## Conventions

**Student:** The claim is that, at zero frequency and long wavelength, the quadratic Kohn–Sham response of the electron gas is $d^2n/d\mu^2$, and that the quadratic exchange-correlation kernel is a third derivative of the energy of the uniform gas. But a modulated potential mixes plane waves, while a shift of the chemical potential mixes nothing. Why should the two agree?

**Lecturer:** Three plane waves will settle the first half, and three density waves will derive the second from a premise, the local limit. The electrons move in $d$ dimensions in a parabolic band $\varepsilon_{\mathbf k}=\hbar^2k^2/2m$ of degeneracy $\nu$. The unperturbed gas is uniform, unpolarised and in equilibrium with a reservoir at temperature $T$. Its Kohn–Sham orbitals have the occupation $f(\varepsilon)=1/(e^{(\varepsilon-\mu_s)/k_BT}+1)$, with $\mu_s$ measured from the band bottom. Write

$$\int_{\mathbf k}\equiv\nu\int\frac{d^dk}{(2\pi)^d},\qquad n_s(\mu_s)=\int_{\mathbf k}f(\varepsilon_{\mathbf k}),\qquad E_q=\frac{\hbar^2q^2}{2m}.$$

The static change of the Kohn–Sham potential, $v_s(\mathbf r)=\sum_{\mathbf q}v_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}$, is a potential energy. The response functions are defined by

$$\delta n_{\mathbf Q}=\chi_s(Q)\,v_{\mathbf Q}+\frac12\sum_{\mathbf q_1+\mathbf q_2=\mathbf Q}\chi_s^{(2)}(\mathbf q_1,\mathbf q_2)\,v_{\mathbf q_1}v_{\mathbf q_2}+\dots\tag{1}$$

Primes denote derivatives with respect to the argument, and $T>0$ until I say otherwise.

## Three plane waves

**Student:** Why three? Two levels already respond nonlinearly.

**Lecturer:** We want the density at $\mathbf q_1+\mathbf q_2$ to order $v_{\mathbf q_1}v_{\mathbf q_2}$, with $\mathbf q_1$, $\mathbf q_2$ and their sum all nonzero. The electron has to go from $\mathbf k$ to $\mathbf k+\mathbf q_1$ and on to $\mathbf k+\mathbf q_1+\mathbf q_2$, and these are three distinct states. Call their energies $a,b,c$ and take real amplitudes $V_1,V_2$ for the two steps:

$$H=\begin{pmatrix}a&V_1&0\\V_1&b&V_2\\0&V_2&c\end{pmatrix}.\tag{2}$$

The one-particle density matrix is $\rho=f(H)$. Its corner element $\rho_{31}$ carries the density wave at $\mathbf q_1+\mathbf q_2$.

**Student:** Then perturbation theory gives denominators like $a-b$, which vanish in the very limit you want.

**Lecturer:** So we solve the model without expanding. Define the divided differences

$$f[a,b]=\frac{f(b)-f(a)}{b-a},\qquad f[a,b,c]=\frac{f[b,c]-f[a,b]}{c-a},$$

and so on to higher order. They are symmetric in their arguments, and when $j+1$ arguments coincide the divided difference tends to $f^{(j)}/j!$. Let $\lambda_1,\lambda_2,\lambda_3$ be the eigenvalues of $H$. Newton's interpolation polynomial agrees with $f$ at these three points, so

$$f(H)=f(\lambda_1)+f[\lambda_1,\lambda_2](H-\lambda_1)+f[\lambda_1,\lambda_2,\lambda_3](H-\lambda_1)(H-\lambda_2).$$

The unit matrix and $H$ have zero corner elements, while $(H^2)_{31}=V_1V_2$. Hence, at any coupling strength,

$$\rho_{31}=V_1V_2\,f[\lambda_1,\lambda_2,\lambda_3].\tag{3}$$

For weak coupling the eigenvalues tend to $a,b,c$, and the coefficient of $V_1V_2$ is $f[a,b,c]$. It stays finite when levels meet, because the numerators vanish together with your denominators.

**Student:** That is weak coupling first and long wavelength second. Take them in the other order, so that the three states are fully mixed.

**Lecturer:** Put $a=b=c=\varepsilon$. The eigenvalues are $\varepsilon$ and $\varepsilon\pm W$, with $W=\sqrt{V_1^2+V_2^2}$, and (3) becomes

$$\rho_{31}=V_1V_2\,\frac{f(\varepsilon+W)-2f(\varepsilon)+f(\varepsilon-W)}{2W^2}\;\xrightarrow{\,W\to0\,}\;\frac12V_1V_2f''(\varepsilon).\tag{4}$$

Both orders give $f''/2$. This answers your first question: mixing displaces the levels by $\pm W$, and since $f$ depends on $\varepsilon-\mu_s$, a displaced level is occupied as if the chemical potential had moved the opposite way.

For numbers, take $(\varepsilon-\mu_s)/k_BT$ = 1 and $V_1=V_2=V$. The ratio $(k_BT)^2\rho_{31}/V^2$ is 0.04295 for $V/k_BT$ = 0.5, and 0.04533 for $V/k_BT$ = 0.1. The limit in (4) is 0.04543.

## From the chain to the gas

**Student:** You have thrown away infinitely many plane waves. Why should the gas care about your chain?

**Lecturer:** Expand the resolvent $(z-H)^{-1}$ of the full problem in the potential. Each term is a path through plane waves, with an amplitude $v_{\mathbf q}$ for each step and a factor $1/(z-\varepsilon)$ for each state visited. The Cauchy integral with $f(z)$ turns a path of $j$ steps into the product of its amplitudes times the divided difference of $f$ at its $j+1$ energies.

At order $v_{\mathbf q_1}v_{\mathbf q_2}$, two paths lead from $\mathbf k$ to $\mathbf k+\mathbf q_1+\mathbf q_2$: our chain, and the chain with its steps exchanged. With $\delta n_{\mathbf Q}=\int_{\mathbf k}\rho_{\mathbf k+\mathbf Q,\mathbf k}$, comparison with (1) gives

$$\begin{aligned}\chi_s(q)&=\int_{\mathbf k}f[\varepsilon_{\mathbf k},\varepsilon_{\mathbf k+\mathbf q}],\\ \chi_s^{(2)}(\mathbf q_1,\mathbf q_2)&=\int_{\mathbf k}f[\varepsilon_{\mathbf k},\varepsilon_{\mathbf k+\mathbf q_1},\varepsilon_{\mathbf k+\mathbf q_1+\mathbf q_2}]+(\mathbf q_1\leftrightarrow\mathbf q_2).\end{aligned}\tag{5}$$

So at this order the gas is a sum of three-level chains. The derivatives of $f$ are bounded and decay exponentially at high energy, so the limit of small wave vectors may be taken under the integral. Each of the two paths gives $f''/2$:

$$\chi_s\to\int_{\mathbf k}f'=-n_s'(\mu_s),\qquad \chi_s^{(2)}\to\int_{\mathbf k}f''=n_s''(\mu_s).\tag{6}$$

These are the Taylor coefficients of $n_s(\mu_s-v_s)$ in $v_s$, which accounts for the signs.

In three dimensions at $T\to0$, $n_s=\nu k_F^3/6\pi^2$ and $\mu_s=E_F=\hbar^2k_F^2/2m$. Two derivatives give

$$n_s''=\frac{\nu m^2}{2\pi^2\hbar^4k_F},\tag{7}$$

which is $1/(\pi^2k_F)$ for $\nu=2$ in atomic units, $\hbar=m=1$.

**Student:** And in two dimensions it is supposed to be zero, although you just showed me a chain with a nonzero response.

**Lecturer:** The chains cancel. The function $f''$ is negative below $\mu_s$, positive above it, and odd about it. In two dimensions the density of states is the constant $D=\nu m/2\pi\hbar^2$, so the two sides have equal weight until the band bottom cuts off the lower one. What remains is a boundary term, $D\int_0^\infty f''d\varepsilon=-Df'(0)$.

To express it through the density, use $n=Dk_BT\ln(1+e^{\mu_s/k_BT})$ and define $E_F=n/D=\hbar^2k_F^2/2m$ and $\theta=E_F/k_BT$. Then $f(0)=1-e^{-\theta}$, and $-f'=f(1-f)/k_BT$ gives

$$n_s''=\frac{D}{k_BT}\,e^{-\theta}\left(1-e^{-\theta}\right).\tag{8}$$

This tends to zero as $T\to0$ at fixed density. The zero is a statement about the degenerate gas.

Model a Si inversion layer as a sheet of zero thickness with one subband, an assumed mass of 0.2 $m_e$ and an assumed degeneracy $\nu$ = 4, for two spins and two valleys. All the layer's numbers below belong to this model. At a density of 10¹³ cm⁻² we have $D$ = 1.67 eV⁻¹ nm⁻², $k_F$ = 0.560 nm⁻¹ and $E_F$ = 59.8 meV. At 150 K, $\theta$ = 4.63, and (8) gives 1.25 eV⁻² nm⁻². The unit $D/E_F$ is 27.9 eV⁻² nm⁻².

## Finite wavelength

**Student:** You sent the wave vectors to zero before the temperature. At $T=0$ the occupation is a step, and your smoothness argument is gone.

**Lecturer:** Then keep the wave vectors finite. The Hermite–Genocchi formula writes a divided difference as an integral,

$$f[a,b,c]=\int_\triangle f''(t_0a+t_1b+t_2c)\,dt_1dt_2,$$

over the triangle $t_i\ge0$, $t_0+t_1+t_2=1$, whose area is $1/2$. Put $\mathbf p_0=0$, $\mathbf p_1=\mathbf q_1$, $\mathbf p_2=\mathbf q_1+\mathbf q_2$ and $\bar{\mathbf p}=\sum_it_i\mathbf p_i$. Completing the square gives $\sum_it_i\varepsilon_{\mathbf k+\mathbf p_i}=\varepsilon_{\mathbf k+\bar{\mathbf p}}+\Delta$, where

$$\Delta=\frac{\hbar^2}{2m}\sum_it_i|\mathbf p_i-\bar{\mathbf p}|^2=t_0t_1E_{q_1}+t_1t_2E_{q_2}+t_0t_2E_{|\mathbf q_1+\mathbf q_2|}.$$

The shift $\bar{\mathbf p}$ drops out of the integral over $\mathbf k$, and $\Delta$ acts as a lowering of the chemical potential. The second path contributes the same amount, as the exchange $t_0\leftrightarrow t_2$ shows. Therefore

$$\chi_s^{(2)}(\mathbf q_1,\mathbf q_2)=2\int_\triangle n_s''(\mu_s-\Delta)\,dt_1dt_2.\tag{9}$$

Suppose the three points $\mathbf p_i$ fit inside a circle of radius $R<k_F$. A weighted mean square distance is smallest when measured from the weighted mean, so $\Delta\le\hbar^2R^2/2m<E_F$. As $T\to0$, equation (9) then averages $n_s''$ over positive chemical potentials, where its zero-temperature form is continuous. The two limits therefore commute. In two dimensions you get more: at $T=0$ the quadratic response vanishes for all such wave vectors, whatever their directions.

**Student:** Then perhaps it vanishes everywhere, and long wavelength has nothing to do with it.

**Lecturer:** Test that with $\mathbf q_1=\mathbf q_2=\mathbf q$, for which $a+c-2b=2E_q$. The symmetry of divided differences gives

$$(c-b)f[a,b,c]=f[a,c]-f[a,b],\qquad(a-b)f[a,b,c]=f[a,c]-f[b,c].$$

Add these, integrate over $\mathbf k$ and use (5):

$$\chi_s^{(2)}(\mathbf q,\mathbf q)=\frac{2\,[\chi_s(2q)-\chi_s(q)]}{E_q}.\tag{10}$$

In three dimensions, for $\nu=2$ and in atomic units, the Lindhard function at $T=0$ begins as $-(k_F/\pi^2)(1-q^2/12k_F^2+\dots)$, and (10) returns $1/(\pi^2k_F)$ again.

In two dimensions, apply the same completion of the square to $f[a,b]=\int_0^1f'(a+t(b-a))\,dt$. It gives

$$\chi_s(q)=-D\int_0^1f\big(t(1-t)E_q\big)\,dt.$$

At $T=0$ this is $-D$ for $q\le2k_F$ and $-D\big(1-\sqrt{1-4k_F^2/q^2}\big)$ beyond. So (10) is zero up to $q=k_F$, as the circle argument requires, and equals $(2D/E_q)\sqrt{1-k_F^2/q^2}$ for $k_F<q\le2k_F$. Here is $\chi_s^{(2)}(\mathbf q,\mathbf q)$ for the model layer, in units of $D/E_F$:

| $q/k_F$ | $T$ = 150 K | $T=0$ |
|---|---|---|
| limit $q\to0$, from (8) | 0.0447 | 0 |
| 0.1 | 0.0458 | 0 |
| 0.5 | 0.0810 | 0 |
| 1.5 | 0.595 | 0.663 |

At $q/k_F$ = 0.1 the thermal value lies 2.3 percent above the general limit. The last row disposes of your conjecture.

A sharp onset at $q=k_F$ ends the range in which the response vanishes at $T=0$, as you see when (10) is plotted against $q/k_F$ for the model layer at 10¹³ cm⁻². The curve then passes through a maximum and drops abruptly beyond $q=2k_F$, where $\chi_s(q)$ too departs from $-D$. At 150 K both edges are rounded, and at long wavelength the response levels off at the value given by (8), 0.0447 $D/E_F$, instead of zero.

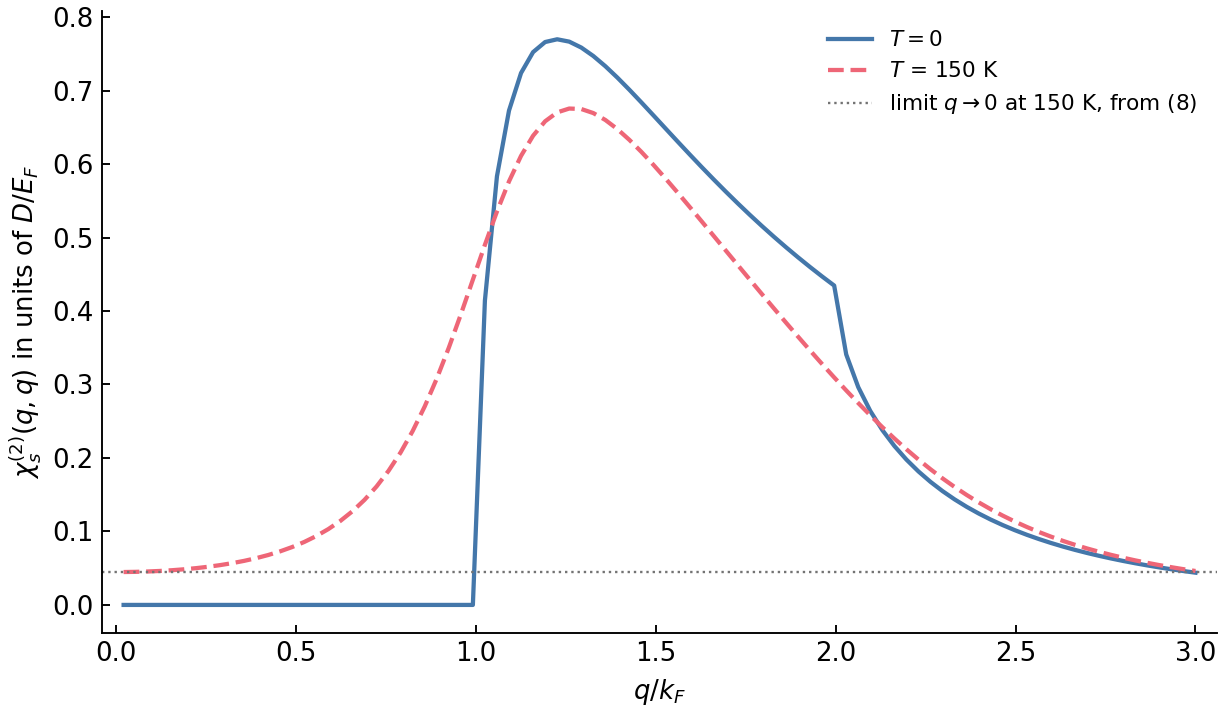

## Three density waves

**Student:** So far nothing interacts. Where does the kernel come from?

**Lecturer:** Add the Coulomb interaction and a uniform neutralising background. Let $F_{xc}[n]$ be the exchange-correlation free energy, and $e_{xc}(n)=n\,\epsilon_{xc}(n)$ its value per unit volume in the uniform gas. At $T=0$, $\epsilon_{xc}$ is the exchange-correlation energy per electron. For a modulation with Fourier amplitudes $n_{\mathbf q}$ and zero mean, in a volume $L^d$, the static kernels are defined by

$$\frac{F_{xc}}{L^d}=e_{xc}+\frac12\sum_{\mathbf q}f_{xc}(q)|n_{\mathbf q}|^2+\frac16\sum_{\mathbf q_1,\mathbf q_2}g_{xc}(\mathbf q_1,\mathbf q_2)\,n_{\mathbf q_1}n_{\mathbf q_2}n_{-\mathbf q_1-\mathbf q_2}+\dots\tag{11}$$

Here $g_{xc}$ is symmetric in the three wave vectors, and real by inversion symmetry. To isolate it, take three waves whose wave vectors close a triangle:

$$\delta n=A_1\cos(\mathbf q_1\cdot\mathbf r)+A_2\cos(\mathbf q_2\cdot\mathbf r)+A_3\cos\big((\mathbf q_1+\mathbf q_2)\cdot\mathbf r\big).$$

Each Fourier amplitude is $A_i/2$. There are six orderings and two overall signs, so the term in $A_1A_2A_3$ in (11) is $g_{xc}A_1A_2A_3/4$.

Now I need a premise, the local limit: when all wave vectors are scaled to zero, $F_{xc}$ tends to $\int e_{xc}(n(\mathbf r))\,d^dr$, order by order in the amplitudes. The cubic term of that integral is $e_{xc}'''/6$ times the integral of $\delta n^3$. The product of the three cosines occurs six times in $\delta n^3$ and averages to $1/4$, which gives $e_{xc}'''A_1A_2A_3/4$ per unit volume. Comparing these terms, and likewise the terms in $A_1^2$,

$$f_{xc}\to\frac{d^2(n\epsilon_{xc})}{dn^2},\qquad g_{xc}\to\frac{d^3(n\epsilon_{xc})}{dn^3}.\tag{12}$$

The first relation is the compressibility sum rule, and the second is its quadratic analogue.

**Student:** That premise looks like the conclusion in disguise.

**Lecturer:** For correlation it remains a premise. For exchange at $T>0$ the chains prove it. A path of $j$ steps gives $f^{(j)}(\varepsilon_{\mathbf k})/j!$ in the limit. Summing over paths, $\rho_{\mathbf k+\mathbf Q,\mathbf k}$ tends, order by order, to the Fourier component $\mathbf Q$ of $f(\varepsilon_{\mathbf k}+v_s(\mathbf r))$. In particular $n(\mathbf r)\to n_s(\mu_s-v_s(\mathbf r))$.

For an interaction with Fourier transform $w$ that conserves spin and valley, the exchange energy is

$$F_x=-\frac{\nu}{2L^d}\sum_{\mathbf k,\mathbf k',\mathbf Q}w(|\mathbf k-\mathbf k'|)\,\rho_{\mathbf k+\mathbf Q,\mathbf k}\,\rho^*_{\mathbf k'+\mathbf Q,\mathbf k'}.$$

The Coulomb singularity of $w$ is integrable in two and in three dimensions, so the limit passes under the momentum integrals. Parseval's theorem turns the sum over $\mathbf Q$ into the spatial average of $f(\varepsilon_{\mathbf k}+v_s)f(\varepsilon_{\mathbf k'}+v_s)$. At each point this is the exchange energy of a uniform gas with the local density, which is the local limit.

**Student:** Does the interacting gas then respond with its own $d^2n/d\mu^2$? The Hartree kernel diverges at small $q$.

**Lecturer:** Put the Hartree potential into the perturbation. Let $U$ be the sum of the external and Hartree potential energies, and define $P$ and $P^{(2)}$ by (1) with $U$ in place of $v_s$. The derivative of (11) gives

$$v_{\mathbf Q}=U_{\mathbf Q}+f_{xc}(Q)\,n_{\mathbf Q}+\frac12\sum_{\mathbf q_1+\mathbf q_2=\mathbf Q}g_{xc}\,n_{\mathbf q_1}n_{\mathbf q_2}.$$

Insert this in (1). At first order $v_{\mathbf q}=s(q)U_{\mathbf q}$ and $P=s\chi_s$, where $s=1/(1-f_{xc}\chi_s)$ is taken to be finite. At second order, with $\mathbf Q=\mathbf q_1+\mathbf q_2$,

$$P^{(2)}=\chi_s(Q)\left[f_{xc}(Q)P^{(2)}+g_{xc}P(q_1)P(q_2)\right]+\chi_s^{(2)}s(q_1)s(q_2).$$

Solve for $P^{(2)}$ and use (6) and (12):

$$P^{(2)}=s(Q)s(q_1)s(q_2)\left[\chi_s^{(2)}+g_{xc}\,\chi_s(Q)\chi_s(q_1)\chi_s(q_2)\right]\to\frac{n_s''-e_{xc}'''\,n_s'^3}{(1+e_{xc}''\,n_s')^3}.\tag{13}$$

Compare that with thermodynamics. The neutral uniform gas has $\mu(n)=\mu_s(n)+e_{xc}'(n)$, so $\mu'=1/n_s'+e_{xc}''$ and $\mu''=-n_s''/n_s'^3+e_{xc}'''$. The rule for inverse functions, $d^2n/d\mu^2=-\mu''/\mu'^3$, reproduces the limit in (13).

## The inversion layer with exchange

**Student:** In the layer at $T=0$ the first term of that numerator is zero. What is left?

**Lecturer:** The kernel term. To evaluate it, keep exchange, omit correlation, and take the local limit as a premise at $T=0$ too. The sheet lies between two dielectric half-spaces. For Si I take the static dielectric constant 11.7 (compiled value, Ioffe Institute, 300 K), which the model uses at all temperatures. For the oxide I take an assumed 4. With their mean $\bar\kappa$ = 7.85, the interaction is $w(q)=e^2/2\varepsilon_0\bar\kappa q$, and the effective Bohr radius $a^*=4\pi\varepsilon_0\bar\kappa\hbar^2/me^2$ is 2.08 nm.

In the uniform gas, the exchange sum weights $w(q)$ with the overlap area of two Fermi discs displaced by $q=2k_Fx$. That area is $2k_F^2\big(\arccos x-x\sqrt{1-x^2}\big)$, and the bracket integrates to $2/3$ over $0\le x\le1$. The result is

$$e_x=-\frac{4}{3\pi}\frac{\hbar^2k_F}{ma^*}\,n=-\frac43\gamma\,nE_F,\qquad\gamma=\frac{2}{\pi k_Fa^*}.$$

Since $k_F\propto n^{1/2}$, we have $e_x\propto n^{3/2}$, and (12) and (13) give

$$f_x\to-\frac{\gamma}{D},\qquad g_x\to\frac{\gamma}{2nD},\qquad P^{(2)}\to-\frac{D}{E_F}\,\frac{\gamma}{2(1-\gamma)^3}.\tag{14}$$

For our layer $\gamma$ = 0.547, which is less than 1. The limits are −0.327 eV nm² for $f_x$, 1.64 eV nm⁴ for $g_x$, and −82.0 eV⁻² nm⁻² for $P^{(2)}$.

**Student:** I would like to see that last number without any kernels.

**Lecturer:** Apply a uniform $U$ at fixed reservoir potential, and let the density change from $n$ to $ny^2$. Keep $E_F$ and $\gamma$ at their unperturbed values. The kinetic part of the chemical potential is then $E_Fy^2$ and the exchange part is $-2\gamma E_Fy$, so equilibrium requires

$$y^2-2\gamma y+\frac{U}{E_F}=1-2\gamma.$$

For $\gamma<1$, the root that passes through $y=1$ gives

$$n(U)=n\left[\gamma+\sqrt{(1-\gamma)^2-U/E_F}\right]^2.\tag{15}$$

Its second derivative at $U=0$ is the $P^{(2)}$ of (14). With a step $U$ of 1 meV, the second difference $[n(U)-2n+n(-U)]/U^2$ is −82.2 eV⁻² nm⁻², against −82.0 eV⁻² nm⁻² from the kernels.

Set $\gamma=0$ and (15) becomes the straight line $n-DU$, which is the vanishing of $\chi_s^{(2)}$ in two dimensions. For one parabolic subband at $T=0$, and under the local limit, the whole static long-wavelength quadratic response is therefore proportional to $d^3(n\epsilon_{xc})/dn^3$.